\section*{Random currents, the switching lemma and the tree-diagram bound}

Let $\Lambda$ be a finite set of sites with spins $\sigma_x=\pm1$. Each unordered pair of distinct sites is a bond $b$ with a ferromagnetic coupling $J_b\ge0$, and the bonds with $J_b>0$ connect $\Lambda$. There is no magnetic field. Write $\sigma_A=\prod_{x\in A}\sigma_x$ for a set $A$ of sites. At inverse temperature $\beta$ a configuration has the weight $\exp(\sum_bK_b\sigma_b)$, with $K_b=\beta J_b$ and each bond counted once. With $G(x,y)=\langle\sigma_x\sigma_y\rangle$ and $G_{ij}=G(x_i,x_j)$, the fourth cumulant is
\begin{equation}
U_4=\langle\sigma_{x_1}\sigma_{x_2}\sigma_{x_3}\sigma_{x_4}\rangle-G_{12}G_{34}-G_{13}G_{24}-G_{14}G_{23}.
\label{eq:u4}
\end{equation}
The four points may coincide. By Wick's theorem this combination vanishes for centred Gaussian variables, so a bound on it limits the departure from Gaussian behaviour. We shall use Griffiths' inequalities: for $K_b\ge0$ and zero field, every $\langle\sigma_A\rangle$ is non-negative and non-decreasing in each $K_b$. At each prompt marked \emph{Predict}, write down an answer before reading on.

\subsection*{Problem 1. From spins to currents}

A current $n$ assigns an integer $n_b\ge0$ to every bond. The degree $\deg x$ of a site is the sum of $n_b$ over the bonds meeting there, and the sites of odd degree form the source set $\partial n$. Express $\langle\sigma_A\rangle$ through currents, and show that a current with two sources joins them.

\textbf{Solution.} Expanding the exponential of each bond separately gives the absolutely convergent series
\begin{equation}
e^{\sum_bK_b\sigma_b}=\sum_nw(n)\prod_x\sigma_x^{\deg x},\qquad w(n)=\prod_b\frac{K_b^{n_b}}{n_b!}.
\end{equation}

\begin{quote}\emph{Predict.} Multiply by $\sigma_A$ and average over all spins. Which currents survive?\end{quote}

The average of $\sigma_x^p$ is $1$ for even $p$ and $0$ for odd $p$. A current survives when its degree is odd on $A$ and even elsewhere. Hence
\begin{equation}
Z_A\equiv\sum_{\partial n=A}w(n)=2^{-|\Lambda|}\sum_\sigma\sigma_A\,e^{\sum_bK_b\sigma_b},\qquad\langle\sigma_A\rangle=\frac{Z_A}{Z},
\end{equation}
where $Z=Z_\emptyset$. Write $x\leftrightarrow y$ if $x=y$ or a path of bonds with $n_b>0$ joins the two sites, and call the set of such $y$ the cluster $C_n(x)$. The degrees in a cluster add up to twice the total current inside it. Each cluster therefore contains an even number of sources, and two lone sources lie in the same cluster.

Since $w\ge0$, the weights define probabilities. Let $P^{A,B}$ be the law of two independent currents with sources $A$ and $B$, which gives a pair the probability $w(n_1)w(n_2)/(Z_AZ_B)$; one or three superscripts mean one or three independent currents. For a pair, connections refer to $n_1+n_2$. As a source set, $xy$ means the symmetric difference $\{x\}\triangle\{y\}$, which is empty for $x=y$. We abbreviate $x_1x_2$ to $12$, and likewise for the other pairs.

\subsection*{Problem 2. The switching lemma}

For any bounded function $F$ of $m=n_1+n_2$, prove
\begin{equation}
\sum_{\substack{\partial n_1=A\\ \partial n_2=xy}}w(n_1)w(n_2)F(m)=\sum_{\substack{\partial n_1=A\triangle xy\\ \partial n_2=\emptyset}}w(n_1)w(n_2)F(m)\,\mathbf 1[x\leftrightarrow y],
\label{eq:switch}
\end{equation}
where $\mathbf 1[\cdot]$ is $1$ if the condition holds and $0$ otherwise.

\textbf{Solution.} On both sides $\partial m=A\triangle xy$. Fix such an $m$. The weights combine as
\begin{equation}
w(n_1)w(n_2)=w(m)\prod_b\binom{m_b}{n_{2,b}}.
\end{equation}
Replace each bond by $m_b$ distinguishable lines. The product of binomial coefficients counts the subsets $N$ of lines that contain $n_{2,b}$ lines of each bond $b$. The coefficient of $w(m)F(m)$ on the left of \eqref{eq:switch} is thus the number of subsets with sources $xy$. On the right it is the number of subsets without sources, multiplied by $\mathbf 1[x\leftrightarrow y]$.

\begin{quote}\emph{Predict.} Which operation on $N$ changes its sources by $xy$ and undoes itself when repeated?\end{quote}

If $x$ and $y$ are not connected in $m$, no subset has sources $xy$, by Problem 1, and both coefficients vanish. Otherwise fix one path $\gamma$ of lines from $x$ to $y$, and map $N$ to $N\triangle\gamma$. This changes the parity of the degree at the two ends of the path and preserves it elsewhere. The map is its own inverse, so the two families of subsets have equal size. Summing over $m$ proves the lemma.

\subsection*{Problem 3. The probability of visiting a site}

A current with sources $xz$ is added to an independent current without sources. Find the probability that the cluster of $x$ contains $y$.

\textbf{Solution.}

\begin{quote}\emph{Predict.} Which choice of $A$ leaves the sources $xz$ on the right of \eqref{eq:switch}?\end{quote}

Take $A=yz$, since $yz\triangle xy=xz$, and put $F=1$. The left side is $Z_{yz}Z_{xy}$, and the right side is $Z_{xz}Z$ times the required probability. Dividing both by $Z^2$ gives
\begin{equation}
P^{xz,\emptyset}[x\leftrightarrow y]=\frac{G(x,y)\,G(y,z)}{G(x,z)}.
\label{eq:visit}
\end{equation}

\subsection*{Problem 4. The cumulant as a probability}

Express $U_4$ through the probability that currents with sources $12$ and $34$ connect, and determine its sign.

\textbf{Solution.} Multiply \eqref{eq:u4} by $Z^2$, so that each term becomes a sum over two currents. The first term has sources $12\triangle34$ and $\emptyset$. In each of the other three, use \eqref{eq:switch} to move the pair containing $x_3$ to the other current. All four terms then have the same sources:
\begin{equation}
Z^2U_4=\sum_{\substack{\partial n_1=12\triangle34\\ \partial n_2=\emptyset}}w(n_1)w(n_2)\Bigl(1-\sum_{i=1,2,4}\mathbf 1[x_3\leftrightarrow x_i]\Bigr).
\end{equation}

\begin{quote}\emph{Predict.} Which values can the bracket take?\end{quote}

The cluster of $x_3$ contains an even number of the four points, counted with multiplicity. Thus $x_3$ is connected to one or to three of the others, and the bracket is $0$ or $-2$. Two connections force the third, so the bracket equals $-2\,\mathbf 1[x_3\leftrightarrow x_4]\,\mathbf 1[x_1\leftrightarrow x_3]$. Now read \eqref{eq:switch} from right to left, with $xy=34$ and $F=\mathbf 1[x_1\leftrightarrow x_3]$. The sources return to $12$ and $34$, and
\begin{equation}
U_4=-2\,G_{12}G_{34}\,P^{12,34}[x_1\leftrightarrow x_3].
\label{eq:identity}
\end{equation}
In particular $-2G_{12}G_{34}\le U_4\le0$.

\subsection*{Problem 5. A check on four spins}

Place $x_1,\dots,x_4$ in order round a square, with the same $K$ on its four sides and no other coupling. Evaluate both sides of \eqref{eq:identity}.

\textbf{Solution.} On one bond the even currents have total weight $c=\cosh K$ and the odd ones $h=\sinh K$. The sources fix the four parities up to reversing them all, so
\begin{equation}
Z=c^4+h^4,\qquad Z_{12}=hc\,(c^2+h^2),\qquad Z_{13}=Z_{12\triangle34}=2h^2c^2.
\end{equation}
By the symmetry of the square, \eqref{eq:u4} gives $U_4=-8h^4c^4/Z^2$.

\begin{quote}\emph{Predict.} Which bonds must be empty if the two currents fail to connect?\end{quote}

Since $x_1\leftrightarrow x_2$ and $x_3\leftrightarrow x_4$, failure means that both currents vanish on the sides $23$ and $41$. Each current is then odd on the side between its sources and even on the opposite side. The probability of failure is $(hc)^2/Z_{12}^2=1/\cosh^22K$, and that of connection is $\tanh^22K$. Because $\sinh2K=2hc$, the right side of \eqref{eq:identity} is $-8h^4c^4/Z^2$ too. For an assumed $K=0.3$ the connection probability is $0.288$ and $U_4=-0.0568$.

\subsection*{Problem 6. Making the clusters independent}

A connection in $n_1+n_2$ may alternate between the two currents, so \eqref{eq:visit} does not yet apply. Introduce a third current $n_0$ without sources, and prove
\begin{equation}
P^{12,34}[x_1\leftrightarrow x_3]\le P^{12,\emptyset,34}\bigl[C_{n_1+n_0}(x_1)\cap C_{n_2}(x_3)\ne\emptyset\bigr].
\label{eq:decouple}
\end{equation}

\textbf{Solution.} A superscript $S$ on $Z$ or $G$ will mean that all bonds touching the set $S$ are switched off. Set $G^S_{34}=0$ if $x_3$ or $x_4$ lies in $S$.

Sort the unconnected pairs by the cluster $S=C_{n_1+n_2}(x_1)$. Bonds leaving $S$ are empty, so the weight factorises. Inside, the currents have sources $12$ and $\emptyset$ and together connect $S$; call their total weight $V(S)$. Outside, they have sources $\emptyset$ and $34$, with total weight $(Z^S)^2G^S_{34}$. Therefore
\begin{equation}
1-P^{12,34}[x_1\leftrightarrow x_3]=\sum_Sp(S)\frac{G^S_{34}}{G_{34}},\qquad p(S)=\frac{V(S)(Z^S)^2}{Z_{12}Z}.
\label{eq:sort}
\end{equation}
The same factorisation identifies $p(S)$ as the probability under $P^{12,\emptyset}$ that the cluster of $x_1$ is $S$.

Next sort a single current with sources $34$ by its cluster $T=C_{n_2}(x_3)$. Let $W(T)$ be the total weight of the currents inside $T$ that have these sources and connect $T$. For fixed $S$,
\begin{equation}
\begin{aligned}
G_{34}\,P^{34}[C_{n_2}(x_3)\cap S=\emptyset]&=\sum_{T\cap S=\emptyset}W(T)\frac{Z^T}{Z},\\
G^S_{34}&=\sum_{T\cap S=\emptyset}W(T)\frac{Z^{S\cup T}}{Z^S}.
\end{aligned}
\end{equation}

\begin{quote}\emph{Predict.} Which of the two ratios of partition functions is the larger?\end{quote}

Multiply the couplings touching $T$ by $\lambda$ and integrate the derivative of the logarithm of the partition function:
\begin{equation}
\ln\frac{Z}{Z^T}=\int_0^1d\lambda\sum_{b\text{ touching }T}K_b\langle\sigma_b\rangle_\lambda.
\end{equation}
Switching off the bonds touching $S$ removes some non-negative terms and, by Griffiths' inequalities, cannot increase the others. Hence $Z^T/Z\le Z^{S\cup T}/Z^S$, and the probability of avoiding $S$ is at most $G^S_{34}/G_{34}$. The sum in \eqref{eq:sort} is therefore at least the probability that the two independent clusters are disjoint. Taking complements gives \eqref{eq:decouple}.

\subsection*{Problem 7. The tree-diagram bound}

Bound $|U_4|$ by two-point functions alone.

\textbf{Solution.} Add a fourth independent current, without sources, to $n_2$. This cannot shrink the cluster of $x_3$, so \eqref{eq:decouple} remains true. Both clusters are now of the kind treated in Problem 3.

\begin{quote}\emph{Predict.} How does the probability that two sets meet compare with their mean number of common sites?\end{quote}

The number of common sites is at least $1$ whenever the sets meet, so its mean bounds that probability. Independence and \eqref{eq:visit} give
\begin{equation}
P^{12,34}[x_1\leftrightarrow x_3]\le\sum_y\frac{G(x_1,y)G(y,x_2)}{G_{12}}\,\frac{G(x_3,y)G(y,x_4)}{G_{34}}.
\end{equation}
The denominators cancel in \eqref{eq:identity}, leaving the tree-diagram bound
\begin{equation}
0\le-U_4\le2\sum_y\prod_{i=1}^4G(x_i,y).
\label{eq:tree}
\end{equation}
For the square of Problem 5 the right side is $8G_{12}^2G_{13}=0.133$, against $|U_4|=0.0568$.

\subsection*{Problem 8. The infinite lattice}

Take translation-invariant couplings on $\mathbb Z^d$, with unit lattice spacing and finite $\hat J=\sum_xJ_{0x}$. Define correlations as limits over growing boxes with free boundaries; the limits exist by Griffiths' inequalities. Put
\begin{equation}
\chi=\sum_xG(0,x),\qquad\bar U=\sum_{x_2,x_3,x_4}|U_4(0,x_2,x_3,x_4)|,
\end{equation}
and let $\beta_c$ be the supremum of the $\beta$ with finite susceptibility $\chi$. Bound $\bar U$, and show that $\chi$ diverges as $\beta$ rises to $\beta_c$, provided that $\beta_c$ is finite.

\textbf{Solution.} The two-point functions increase with the box, so \eqref{eq:tree} passes to the limit. Summing over $x_2,x_3,x_4$ at fixed $y$ gives $\chi^3$, and the sum over $y$ gives one more factor:
\begin{equation}
\bar U\le2\chi^4.
\label{eq:sum}
\end{equation}

\begin{quote}\emph{Predict.} The derivative of $G$ with respect to $\beta$ contains four spins. What does the sign of $U_4$ imply for it?\end{quote}

In a finite box, $U_4\le0$ gives
\begin{equation}
\begin{aligned}
\frac{dG(x,y)}{d\beta}&=\sum_{\{v,z\}}J_{vz}\bigl[\langle\sigma_x\sigma_y\sigma_v\sigma_z\rangle-G(x,y)G(v,z)\bigr]\\
&\le\sum_{v,z}G(x,v)J_{vz}G(z,y),
\end{aligned}
\end{equation}
where the last sum runs over ordered pairs. Let $\chi_\Lambda$ be the maximum over $x$ of $\sum_yG(x,y)$. Summing over $y$ shows that $\chi_\Lambda$ grows at a rate of at most $\hat J\chi_\Lambda^2$, so $1/\chi_\Lambda$ falls at a rate of at most $\hat J$. As the box grows, $\chi_\Lambda$ increases to $\chi$. With $1/\infty=0$ we obtain, for $\beta<\beta'$,
\begin{equation}
0\le\frac1{\chi(\beta)}-\frac1{\chi(\beta')}\le\hat J\,(\beta'-\beta).
\end{equation}
Thus $1/\chi$ is continuous. It equals $1$ at $\beta=0$ and vanishes at a finite $\beta_c$. Comparison with these two end points gives, for $\beta<\beta_c$,
\begin{equation}
\beta\hat J\chi\ge\chi-1,\qquad\chi\ge\frac1{\hat J(\beta_c-\beta)}.
\label{eq:chi}
\end{equation}

\subsection*{Problem 9. The renormalised coupling}

For $\beta<\beta_c$ and a wave number $k$ along the first axis, with coordinate $x^{(1)}$, define
\begin{equation}
\hat G(k)=\sum_xG(0,x)\cos kx^{(1)},\qquad E(k)=\sum_xJ_{0x}\bigl(1-\cos kx^{(1)}\bigr).
\end{equation}
Define the correlation length $\xi$ by the half-width of $\hat G$: $1/\xi$ is the smallest positive $k$ with $\hat G(k)=\chi/2$. The renormalised coupling is $g=\bar U/(\chi^2\xi^d)$, a ratio unchanged by rescaling the spins.

Use the infrared bound: for reflection-positive couplings and finite $\chi$, one has $\hat G(k)\le1/[\beta E(k)]$ for $0<k\le\pi$. Nearest-neighbour couplings are reflection positive, as are summable chain couplings of the form $\int_0^\infty e^{-r\tau}\rho(\tau)\,d\tau$ at distance $r$, with $\rho\ge0$. Bound $g$ for nearest-neighbour coupling $J$.

\textbf{Solution.} The function $\hat G$ is continuous and starts at $\chi$. If $\beta E(\pi)\chi\ge2$, the infrared bound gives $\hat G(\pi)\le\chi/2$, so $\xi$ exists. Equation \eqref{eq:sum} and the infrared bound at $k=1/\xi$ then give
\begin{equation}
g\le\frac{2\chi^2}{\xi^d},\qquad\chi\le\frac2{\beta E(1/\xi)}.
\label{eq:g}
\end{equation}

\begin{quote}\emph{Predict.} If $E(k)$ is quadratic at small $k$, above which dimension must $g$ vanish?\end{quote}

For $0\le k\le\pi$, concavity gives $\sin(k/2)\ge k/\pi$. Hence $E(k)=4J\sin^2(k/2)\ge4Jk^2/\pi^2$, and
\begin{equation}
\chi\le\frac{\pi^2\xi^2}{2\beta J},\qquad g\le\frac{\pi^4}{2(\beta J)^2}\,\xi^{4-d}.
\end{equation}
For $d\ge2$, $\beta_c$ is finite by Peierls' theorem. As $\beta$ rises to $\beta_c$, $\chi$ diverges and forces $\xi$ to diverge. Consequently $g\to0$ for $d>4$.

\subsection*{Problem 10. A chain with long-range couplings}

Let $d=1$, with coupling $Jr^{-1-s}$ at distance $r\ge1$, where $J>0$ and $0<s<1$. Show that the infrared bound applies, and bound $E(k)$ from below by a power of $k$.

\textbf{Solution.} The couplings are summable, with $\hat J=2J\zeta(1+s)$, where $\zeta$ is Riemann's zeta function. They are reflection positive because
\begin{equation}
r^{-1-s}=\frac1{\Gamma(1+s)}\int_0^\infty\tau^se^{-r\tau}\,d\tau.
\end{equation}

\begin{quote}\emph{Predict.} The factor $1-\cos kr$ suppresses distances below $1/k$. What power of $k$ does the remaining tail of the couplings supply?\end{quote}

The tail is proportional to $k^s$. To turn this into an inequality, put $q=\sin(k/2)$ and sum the geometric series:
\begin{equation}
2\sum_{r=1}^\infty e^{-r\tau}(1-\cos kr)=\frac{q^2\coth(\tau/2)}{\sinh^2(\tau/2)+q^2}.
\end{equation}
The substitution $\sinh(\tau/2)=qu$, for which $\coth(\tau/2)\,d\tau=2\,du/u$, yields
\begin{equation}
E(k)=\frac{2J}{\Gamma(1+s)}\int_0^\infty\frac{[2\,\mathrm{arsinh}(qu)]^s}{u(1+u^2)}\,du.
\end{equation}
By concavity, $\mathrm{arsinh}(qu)\ge q\,\mathrm{arsinh}\,u$ for $0\le q\le1$, so $E(k)\ge q^sE(\pi)$. At $k=\pi$ the even distances drop out, and the odd ones give $E(\pi)=4J(1-2^{-1-s})\zeta(1+s)$. With $q\ge k/\pi$ we arrive at
\begin{equation}
E(k)\ge2a\hat J\Bigl(\frac k\pi\Bigr)^s,\qquad a=1-2^{-1-s},\qquad0<k\le\pi.
\label{eq:E}
\end{equation}

\subsection*{Problem 11. The coupling of the chain at its critical point}

Show that this chain has a finite $\beta_c$, and find a range of $s$ in which $g$ vanishes as $\beta$ rises to $\beta_c$. Evaluate the bounds for an assumed exponent $s=0.25$.

\textbf{Solution.} Whenever $\chi$ is finite, Fourier inversion, the infrared bound and \eqref{eq:E} give
\begin{equation}
1=G(0,0)=\frac1\pi\int_0^\pi\hat G(k)\,dk\le\frac1{2a\beta\hat J(1-s)}.
\end{equation}
This bounds $\beta_c$ from above. The first inequality in \eqref{eq:chi}, with $\chi\to\infty$, bounds it from below:
\begin{equation}
1\le\beta_c\hat J\le\frac1{2a(1-s)}.
\end{equation}

\begin{quote}\emph{Predict.} With $k^s$ in place of $k^2$ and $d=1$, what replaces the exponent $4-d$?\end{quote}

It becomes $2s-1$. Suppose $a(\chi-1)\ge1$. Then \eqref{eq:chi} ensures $\beta E(\pi)\chi\ge2$, so $\xi$ exists. Inserting \eqref{eq:E} in the second inequality of \eqref{eq:g}, and using \eqref{eq:chi} again, gives
\begin{equation}
(\pi\xi)^s\ge a\beta\hat J\chi\ge a(\chi-1).
\label{eq:xi}
\end{equation}
Thus $\xi$ diverges with $\chi$. Eliminating either $\chi$ or $\xi$ from $g\le2\chi^2/\xi$ gives
\begin{equation}
g\le\frac{2\pi^{2s}}{(a\beta\hat J)^2}\,\xi^{2s-1},\qquad g\le\frac{2\pi\chi^2}{[a(\chi-1)]^{1/s}}.
\label{eq:final}
\end{equation}
Both bounds tend to zero at $\beta_c$ if $s<1/2$. For $s\ge1/2$ neither does, and they leave the limit of $g$ undecided.

The plot below shows the second bound in \eqref{eq:final} against $\chi$ for five fixed values of $s$, on logarithmic axes and for $\chi\ge3$, where the condition $a(\chi-1)\ge1$ holds. At large $\chi$ each curve approaches a straight line of slope $2-1/s$. The bound falls to zero for $s<1/2$, the faster the smaller $s$ is, levels off at $s=1/2$, and eventually grows for $s>1/2$.

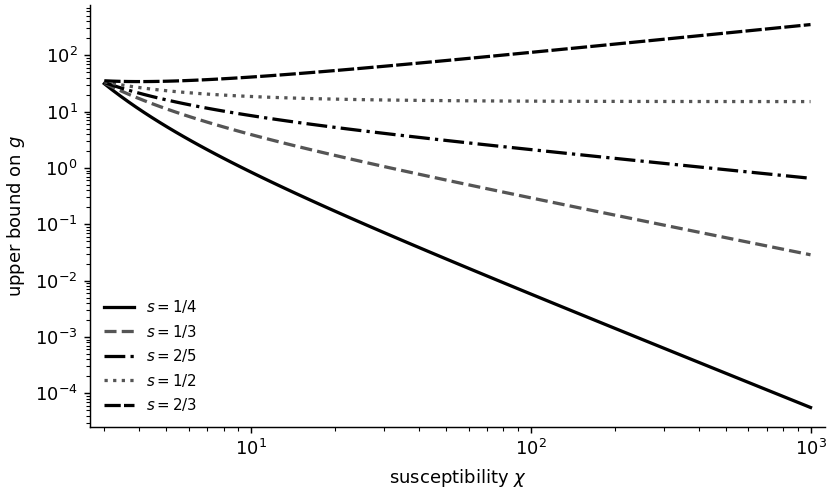

For the model with $s=0.25$ we have $a=0.580$ and $\hat J=9.19\,J$, so $\beta_cJ$ lies between $0.109$ and $0.125$. Equations \eqref{eq:xi} and \eqref{eq:final} give these rounded bounds:

\begin{center}
\begin{tabular}{ccc}
$\chi$ & lower bound on $\xi$ & upper bound on $g$\\
\hline
$10$ & $236$ & $0.849$\\
$20$ & $4680$ & $0.171$\\
$50$ & $2.07 \times 10^{5}$ & $0.0242$
\end{tabular}
\end{center}

At large $\chi$ the bound on $g$ in this model approaches $55.7/\chi^2$. For any $0<s<1/2$ it is of order $\chi^{2-1/s}$, and the second inequality in \eqref{eq:chi} converts this into a rate in temperature. The renormalised coupling of the chain therefore vanishes at the critical point, with
\begin{equation}
g=O\bigl((\beta_c-\beta)^{1/s-2}\bigr)\qquad\text{as }\beta\uparrow\beta_c,\qquad0<s<\tfrac12.
\end{equation}